# Internal pressure of a process gas when the van der Waals attraction depends on temperature

The internal pressure of a fluid is the change of its internal energy with volume at fixed temperature. For a van der Waals fluid it equals $a/v^2$, provided that the parameters $a$ and $b$ are constants. This tutorial drops the constancy of $a$, derives the first correction, and evaluates it for a model process gas in a delivery line at 298 K and 500 kPa.

## The energy equations

Take a fixed amount of a one-component, single-phase fluid in equilibrium, with pressure–volume work as its one form of work. Then

$$dU = T\,dS - P\,dV .$$

Divide by $dV$ at constant temperature:

$$\left(\frac{\partial U}{\partial V}\right)_T = T\left(\frac{\partial S}{\partial V}\right)_T - P .$$

The Helmholtz energy $F = U - TS$ has the differential $dF = -S\,dT - P\,dV$. Equality of its mixed second derivatives gives $(\partial S/\partial V)_T = (\partial P/\partial T)_V$, so

$$\left(\frac{\partial U}{\partial V}\right)_T = T\left(\frac{\partial P}{\partial T}\right)_V - P = \frac{T\alpha}{\kappa_T} - P .$$

Here $\alpha = (1/V)(\partial V/\partial T)_P$ is the thermal expansion coefficient and $\kappa_T = -(1/V)(\partial V/\partial P)_T$ is the isothermal compressibility. The last form follows from the cyclic rule, $(\partial P/\partial T)_V = -(\partial V/\partial T)_P/(\partial V/\partial P)_T$.

The same steps with $dH = T\,dS + V\,dP$ and the Maxwell relation $(\partial S/\partial P)_T = -(\partial V/\partial T)_P$ give

$$\left(\frac{\partial H}{\partial P}\right)_T = V(1 - T\alpha).$$

For an ideal gas $\alpha = 1/T$ and $\kappa_T = 1/P$, and both derivatives vanish.

From here on, lower-case letters denote molar quantities, and $\pi_T = (\partial u/\partial v)_T$ denotes the internal pressure. A positive $\pi_T$ means that the energy rises when the gas expands at constant temperature.

## Where the assumption enters

The van der Waals equation is

$$P = \frac{RT}{v-b} - \frac{a}{v^2}.$$

The energy equation asks for a temperature derivative at fixed volume. This is the step at which the constancy of $a$ matters. Keep $b$ constant, but let $a$ be a function $a(T)$ with derivative $a'(T)$:

$$T\left(\frac{\partial P}{\partial T}\right)_v = \frac{RT}{v-b} - \frac{T a'}{v^2}.$$

Subtract $P$. The terms in $RT/(v-b)$ cancel, which leaves

$$\pi_T = \frac{a - T a'}{v^2}.$$

With $a' = 0$ this is the familiar $a/v^2$. Otherwise the correction is $-Ta'/v^2$. An attraction parameter that falls with temperature therefore raises the internal pressure.

A fit of $a$ to pressures along a single isotherm cannot reveal this term. Such a fit determines the value of $a$ at one temperature, whereas the correction needs its slope.

## A molecular model for the slope

To find $a'$, let the molecules interact in pairs through a square well. With $r$ the distance between two centres, the pair energy is

- infinite for $r < \sigma$,
- $-\varepsilon$ for $\sigma < r < \lambda\sigma$,
- zero for $r > \lambda\sigma$.

The second virial coefficient $B$ is defined by $Pv/(RT) = 1 + B/v + \dots$. For a classical gas with a spherical pair energy $\varphi(r)$ it is

$$B(T) = -2\pi N_A\int_0^\infty \left(e^{-\varphi(r)/k_BT} - 1\right) r^2\,dr .$$

Define $x = \varepsilon/(k_BT)$. Inside the core the bracket equals $-1$; inside the well it equals $e^x - 1$; beyond the well it is zero. Hence

$$B(T) = b\left[1 - (\lambda^3-1)(e^x-1)\right], \qquad b = \frac{2\pi N_A\sigma^3}{3}.$$

The core term has no temperature dependence, which justifies a constant $b$ in this model.

Now expand the van der Waals equation in powers of $1/v$. Its second virial coefficient is $b - a/(RT)$. Equating the two expressions for $B$ gives

$$a(T) = RT\,b(\lambda^3-1)(e^x-1) = a_\infty\,\frac{e^x-1}{x}, \qquad a_\infty = N_A\varepsilon\, b(\lambda^3-1).$$

The constant $a_\infty$ is the limit of $a(T)$ for $x \to 0$, that is, for a thermal energy large compared with the well depth. A constant $a$ is thus the leading term of an expansion in $\varepsilon/(k_BT)$.

The model gas used below is defined by the van der Waals equation with this $a(T)$. It shares its second virial coefficient with the square-well gas.

## The first correction

The combination in the internal pressure can be written as

$$a - Ta' = -T^2\frac{d}{dT}\left(\frac{a}{T}\right).$$

Since $a/T = R\,b(\lambda^3-1)(e^x-1)$ and $dx/dT = -x/T$,

$$a - Ta' = RT\,x\,b(\lambda^3-1)\,e^x = a_\infty e^x .$$

The internal pressure of the model gas is therefore

$$\pi_T = \frac{a_\infty e^x}{v^2}.$$

Compare this with the estimate $a(T)/v^2$, in which $a$ has been fitted to pressures at the working temperature but is then treated as a constant. The relative correction $\delta$ is

$$\delta = \frac{-Ta'}{a} = \frac{x}{1-e^{-x}} - 1 = \frac{x}{2} + \frac{x^2}{12} + \dots$$

To first order,

$$\boxed{\;\pi_T \simeq \frac{a(T)}{v^2}\left(1 + \frac{\varepsilon}{2k_BT}\right)\;}$$

The molecular diameter and the range of the well cancel from $\delta$. The ratio of well depth to thermal energy sets the relative correction.

$x = \varepsilon/(k_BT)$ is the variable against which the full correction $\delta$ and its leading term $x/2$ are plotted; no other parameter enters. The two curves merge at small $x$, and the leading term falls increasingly below the full correction as $x$ grows.

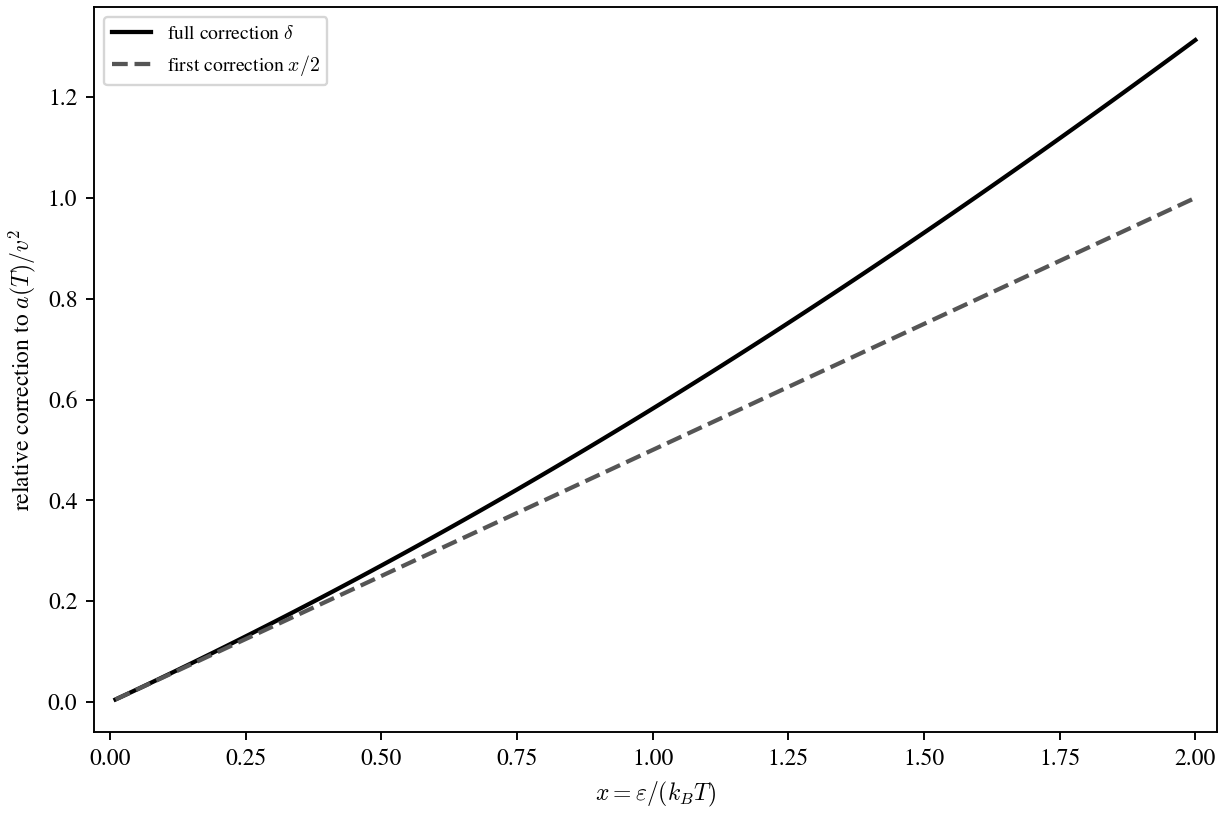

The reference value matters when corrections are quoted. Relative to the high-temperature constant $a_\infty$, the coefficient in the pressure is

$$\frac{a(T)}{a_\infty} = 1 + \frac{x}{2} + \dots,$$

while the coefficient in the internal pressure is

$$\frac{a-Ta'}{a_\infty} = 1 + x + \dots$$

To first order, the temperature dependence changes the energy coefficient by twice as much as the pressure coefficient. The factor $1 + x/2$ in the boxed result is the ratio of the two.

## Size in the delivery line

Choose a model process gas with an assumed core diameter $\sigma$ of 0.4 nm, an assumed range ratio $\lambda$ of 1.5 and an assumed well depth $\varepsilon$ of 10 meV. All results below belong to this model.

At 298 K the ratio $x$ is 0.389. The formulas above give

- $b$ = 80.7 cm³/mol,
- $a_\infty$ = 0.185 Pa m⁶/mol²,
- $a(T)$ = 0.226 Pa m⁶/mol².

Solving the equation of state at 500 kPa gives a molar volume of 4946 cm³/mol. The internal pressure then builds up as follows.

| Quantity | Value (kPa) |
|---|---|
| Estimate with constant $a$, $a(T)/v^2$ | 9.24 |
| First correction, $(x/2)\,a(T)/v^2$ | 1.80 |
| Full model result, $a_\infty e^x/v^2$ | 11.2 |

The first correction is 19.5 % of the constant-$a$ estimate, about one fifth. The full correction $\delta$ is 20.7 %.

The leading term $x/2$ varies as $1/T$. For the same assumed well depth:

| Temperature (K) | First correction $x/2$ (%) | Full correction $\delta$ (%) |
|---|---|---|
| 298 | 19.5 | 20.7 |
| 400 | 14.5 | 15.2 |
| 600 | 9.67 | 9.98 |

## What it does to a heat balance

Let the gas pass steadily through a pressure regulator from the line into a chamber. Heat is supplied so that it leaves at its inlet temperature. Take no shaft work, equal kinetic and potential energies at inlet and outlet, and an outlet pressure in the limit of zero. The heat per mole is then the enthalpy difference between outlet and inlet.

Integrating the internal pressure from $v$ to infinite volume gives the energy needed to separate the molecules, $(a-Ta')/v$. Adding the change in the product of pressure and volume, from $Pv$ to $RT$, gives

$$q = \frac{a-Ta'}{v} + RT - Pv .$$

With constant $a$, the result is 50.3 J/mol. The first correction adds $(x/2)\,a(T)/v$, or 8.90 J/mol. The full model value is 59.8 J/mol. The molar volume is the same in all three cases, because the equation of state at the working temperature contains $a(T)$ and not its slope. The constant-$a$ calculation thus has the correct density for this model gas but too small a heat demand.

## Reading the correction from pressure data

The general energy equation needs no separate correction. If the slope $(\partial P/\partial T)_v$ is taken from pressures at fixed volume, the term in $a'$ is already included.

For the model gas, hold the molar volume at the value found above and change the temperature by 10 K in each direction. The model pressures are:

| Temperature (K) | Pressure (kPa) |
|---|---|
| 288 | 482.844 |
| 298 | 500 |
| 308 | 517.151 |

Let $P_+$ and $P_-$ be the upper and lower pressures and $\Delta T$ the temperature step. The central difference gives

$$\pi_T \simeq T\,\frac{P_+ - P_-}{2\,\Delta T} - P .$$

The result is 11.2 kPa, which agrees with the full model result to within one part in a thousand.

This route subtracts two large numbers, so it places a demand on the pressure gauge. If each of the three readings may be off by at most $e$, while temperatures and volume are correct, the internal pressure may be off by at most

$$e\left(\frac{T}{\Delta T} + 1\right).$$

For this bound to stay below the first correction, $e$ must be less than 58.4 Pa.

## Premises of the result

The term $-Ta'/v^2$ follows from the energy equation and a van der Waals equation with constant $b$. Its value $(x/2)\,a(T)/v^2$ follows from classical square-well molecules, matched through the second virial coefficient and expanded to first order in $\varepsilon/(k_BT)$. Under these premises, an internal pressure computed from an attraction parameter fitted at one temperature needs the factor $1 + \varepsilon/(2k_BT)$.